# Aperture limit and wavenumber shift in a Fourier-transform spectrometer

**The statement.** A circular source fills the solid angle $W$ at the collimator of a two-beam interferometer. A line of vacuum wavenumber $\sigma$ then gives, at axial path difference $x$, the normalised interferogram

$$I(x)=\cos\!\left[2\pi\sigma x\left(1-\frac{W}{4\pi}\right)\right]\frac{\sin y}{y},\qquad y=\frac{\sigma xW}{2}.$$

With a maximum path difference $L=1/D$, the contrast at $x=L$ first vanishes, as $W$ grows from zero, at $W=2\pi D/\sigma$.

**Premises and conventions.**

1. The mirrors are flat and aligned, the beams travel in vacuum, and the two arms differ by the mirror displacement alone.
2. The two beams have equal strength. Their phase difference is zero at $x=0$.
3. Different source points are mutually incoherent, and the collimator turns each point into a plane wave at an angle $\theta$ to the axis.
4. The detected power per unit solid angle is the same for all directions in the cone $0\le\theta\le\theta_m$, with $\theta_m<\pi/2$.
5. $I(x)$ is the oscillating part of the detected power, scaled to $I(0)=1$. The factor $\sin y/y$, equal to unity at $y=0$, is the signed contrast.

## Comment 1: why the path is $x\cos\theta$ and not $x/\cos\theta$

Seen through the beam splitter, the two mirrors form parallel planes a distance $x/2$ apart. An oblique ray crosses the gap twice and gains the length $x/\cos\theta$. Meanwhile its exit point moves sideways by $x\tan\theta$. The ray reflected at the front plane must therefore travel a further $x\tan\theta\sin\theta$ to reach the common wavefront. The difference is

$$\frac{x}{\cos\theta}-x\tan\theta\sin\theta=\frac{x(1-\sin^2\theta)}{\cos\theta}=x\cos\theta .$$

The oblique path difference is thus shorter than the axial one. This fixes the sign of the shift: the apparent wavenumber will be too low.

## Comment 2: why solid angle is the right variable

The cone of half-angle $\theta$ has the solid angle

$$\Omega=\int_0^\theta 2\pi\sin\theta'\,d\theta'=2\pi(1-\cos\theta),\qquad\text{so}\qquad \cos\theta=1-\frac{\Omega}{2\pi}.$$

The path difference is linear in $\Omega$, and by premise 4 the power is spread evenly in $\Omega$. No expansion of the cosine is needed.

## Comment 3: what is added, and the integral in full

For one direction, two equal beams give a power proportional to $1+\cos(2\pi\sigma x\cos\theta)$. Incoherence of the source points lets these powers, rather than the amplitudes, be added. Dropping the constant part and dividing by the value at $x=0$ leaves

$$I(x)=\frac{1}{W}\int_0^W\cos\!\left(2\pi\sigma x-\sigma x\Omega\right)d\Omega
=\frac{\sin(2\pi\sigma x)-\sin(2\pi\sigma x-\sigma xW)}{\sigma xW}.$$

Now use $\sin a-\sin b=2\cos\frac{a+b}{2}\sin\frac{a-b}{2}$. The half-sum is $2\pi\sigma x-\sigma xW/2$ and the half-difference is $\sigma xW/2=y$. Since $y=\sigma xW/2$,

$$I(x)=\cos\!\left(2\pi\sigma x-\frac{\sigma xW}{2}\right)\frac{\sin y}{y},$$

and taking $2\pi\sigma x$ out of the bracket gives the stated form.

## Comment 4: where a small solid angle enters

Under premise 4 the formula holds without a small-angle approximation. Smallness is needed if the premise itself is replaced. Suppose that a flat stop of fixed area, normal to the axis, passes light of uniform radiance. Its projected area adds a factor $\cos\theta$, and the weight with mean value 1 becomes

$$g(\Omega)=\frac{1-\Omega/2\pi}{1-W/4\pi},\qquad |g-1|=\frac{|W/2-\Omega|}{2\pi(1-W/4\pi)}.$$

The mean of $|W/2-\Omega|$ over $0\le\Omega\le W$ is $W/4$. As a cosine never exceeds unity in magnitude, the new interferogram $I_g$ obeys

$$|I_g(x)-I(x)|\le\frac{1}{W}\int_0^W|g-1|\,d\Omega=\frac{W}{2(4\pi-W)}$$

at every $x$ and $\sigma$. The bound tends to zero with $W$, so for small $W$ both weights lead to the same interferogram.

## Comment 5: why a phase lag becomes a wavenumber shift

The lag $\sigma xW/2$ grows in proportion to $x$. It therefore changes the period of the fringes, whereas a constant lag would displace them. The apparent wavenumber and its correction are

$$\sigma_{\rm app}=\sigma\left(1-\frac{W}{4\pi}\right),\qquad \sigma=\frac{\sigma_{\rm app}}{1-W/4\pi}.$$

The factor does not contain $\sigma$, so one scale factor corrects the whole spectrum.

This presumes that $x$ is the true axial path difference. If a reference laser runs at an angle $\alpha$ to the axis, its fringes measure $X=x\cos\alpha$. Replacing $x$ by $X/\cos\alpha$ in the cosine changes the apparent wavenumber to $\sigma(1-W/4\pi)/\cos\alpha$. The two scale errors cancel if $\cos\alpha=1-W/4\pi$.

## Comment 6: the same result read as a line shape

Put $\sigma'=\sigma(1-\Omega/2\pi)$ in the integral of Comment 3. With $\delta=\sigma W/2\pi$,

$$I(x)=\frac1\delta\int_{\sigma-\delta}^{\sigma}\cos(2\pi\sigma'x)\,d\sigma'.$$

This is the interferogram of an axial point source whose spectrum is a rectangle of width $\delta$, with its upper edge at $\sigma$ and its centre at $\sigma-\delta/2=\sigma_{\rm app}$. Shift and loss of contrast are the centre and the width of one rectangle.

A record over $-L\le x\le L$ replaces each component $\sigma'$ by

$$\int_{-L}^{L}\cos(2\pi\sigma'x)\cos(2\pi sx)\,dx=K(s-\sigma')+K(s+\sigma'),\qquad K(u)=\frac{\sin(2\pi uL)}{2\pi u}.$$

The second term belongs to the mirror image at negative wavenumber. The first, averaged over the rectangle, gives the line profile

$$P(s)=\frac1\delta\int_{s-\sigma}^{s-\sigma+\delta}K(u)\,du,\qquad P'(s)=\frac{K(s-\sigma+\delta)-K(s-\sigma)}{\delta}.$$

At $s=\sigma-\delta/2$ the slope is zero because $K$ is even, and the second derivative is $K'(\delta/2)/(\delta/2)$. To find its sign, write $z=2\pi uL$. The derivative of $\sin z/z$ is $(z\cos z-\sin z)/z^2$. Its numerator starts at zero and has the derivative $-z\sin z$, which is negative for $0<z<\pi$. Hence $K'(\delta/2)<0$ as long as $\pi\delta L\le\pi$, that is, $\delta\le D$. Up to this width, $P$ has a local maximum at $\sigma_{\rm app}$, and truncating the record does not move it.

## Comment 7: the aperture limit

At $x=L=1/D$ the argument is $y=\sigma LW/2$. For $0<y<\pi$ the contrast $\sin y/y$ is positive, and at $y=\pi$ it is zero. The first zero is therefore at

$$W_0=\frac{2\pi D}{\sigma},$$

which fits into a forward cone if $D<\sigma$. Three consequences follow.

- **Phases.** From $W_0=2\pi(1-\cos\theta_0)$ one finds $\cos\theta_0=1-D/\sigma$, hence $\sigma L(1-\cos\theta_0)=1$. The edge ray lags the axial ray by one full wave. The phases fill one turn evenly, and their sum is zero.
- **Width and shift.** At the limit the rectangle of Comment 6 has the width $\delta=D$, and the shift is $D/2$.
- **Choice of wavenumber.** $W_0$ falls as $1/\sigma$. If the contrast is to stay positive for all $0\le x<L$ throughout a band, the highest wavenumber of the band sets the limit.

## Comment 8: from an emission line to an absorption dip

Let the sample have a transmittance $T(\sigma)$ that is the same for all directions in the cone. Its deficit $n=1-T\ge0$ differs from zero between $a$ and $b$. Put $w=W/2\pi$, and let the incident spectrum have the constant value $B_0$ from $a(1-w)$ to $b/(1-w)$. The record is taken as unlimited in path.

By Comment 6, a component $\sigma$ is spread over $\sigma(1-w)\le s\le\sigma$ with density $1/(w\sigma)$. At $s$ the reference spectrum is therefore

$$B_0\int_s^{s/(1-w)}\frac{d\sigma}{w\sigma}=B_0c,\qquad c=-\frac{\ln(1-w)}{w},$$

which does not depend on $s$. The ratio of sample to reference is $1-N(s)/c$, where

$$N(s)=\int_s^{s/(1-w)}\frac{n(\sigma)}{w\sigma}\,d\sigma .$$

Exchanging the order of integration gives $\int N\,ds=\int n\,d\sigma$ and

$$\int sN\,ds=\int n(\sigma)\left[\int_{\sigma(1-w)}^{\sigma}\frac{s\,ds}{w\sigma}\right]d\sigma=\left(1-\frac w2\right)\int\sigma\,n(\sigma)\,d\sigma .$$

Since $w/2=W/4\pi$, the centroid of the dip is shifted by the same factor as a sharp emission line, whatever the shape of the dip.

## Comment 9: substitutional carbon in silicon

Take the centroid of the carbon absorption as given at $\sigma=$ 605 cm$^{-1}$. The spectrometer is specified by $D=$ 2 cm$^{-1}$, a collimator of focal length 100 mm and a circular aperture of radius 4 mm in its focal plane. For an ideal collimator the edge angle follows from $\tan\theta_m=$ radius/focal length.

| Quantity | Formula | Value |
|---|---|---|
| Maximum path difference | $L=1/D$ | 0.500 cm |
| Edge angle | $\theta_m$ | 0.0400 rad |
| Solid angle used | $W=2\pi(1-\cos\theta_m)$ | 0.00502 sr |
| Solid angle at the limit | $W_0=2\pi D/\sigma$ | 0.0208 sr |
| Aperture radius at the limit | focal length $\times\tan\theta_0$ | 8.15 mm |
| Contrast at $x=L$ | $\sin y/y$ | 0.907 |
| Downward shift | $\sigma W/4\pi$ | 0.242 cm$^{-1}$ |
| Apparent centroid | $\sigma(1-W/4\pi)$ | 604.76 cm$^{-1}$ |
| Bound of Comment 4 | $W/[2(4\pi-W)]$ | 2.00 × 10⁻⁴ |

The aperture lies below the limit, so the contrast of the component at $\sigma$ stays positive over the whole path. Dividing the apparent centroid by $1-W/4\pi$ restores the given 605 cm$^{-1}$.

The aperture radius is varied in the plot of the signed contrast at $x=L$, with $\sigma=$ 605 cm$^{-1}$, $D=$ 2 cm$^{-1}$ and the focal length of 100 mm held fixed. The contrast falls slowly at first, is still 0.907 at the radius used, and reaches zero at 8.15 mm. Beyond this limit it is negative over the rest of the plotted range, so the fringes there are reversed in sign.

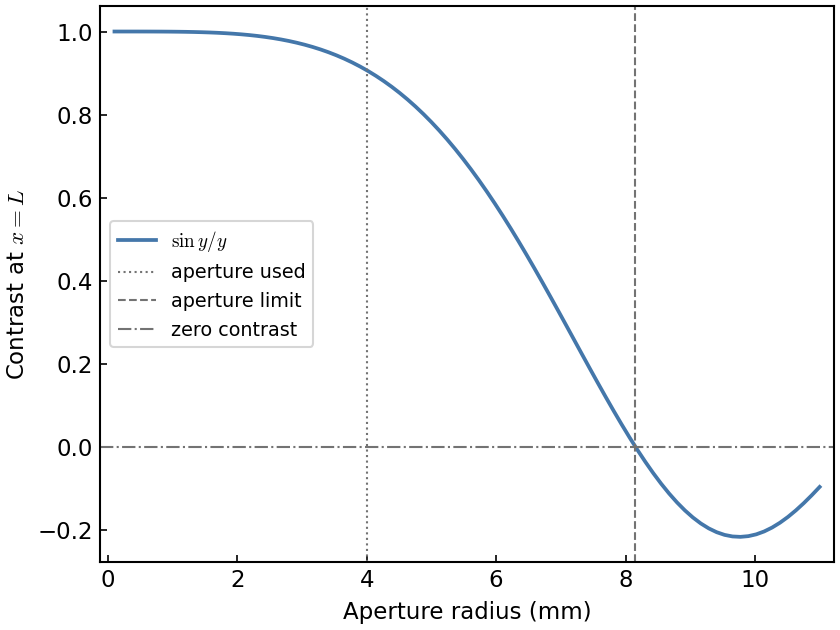

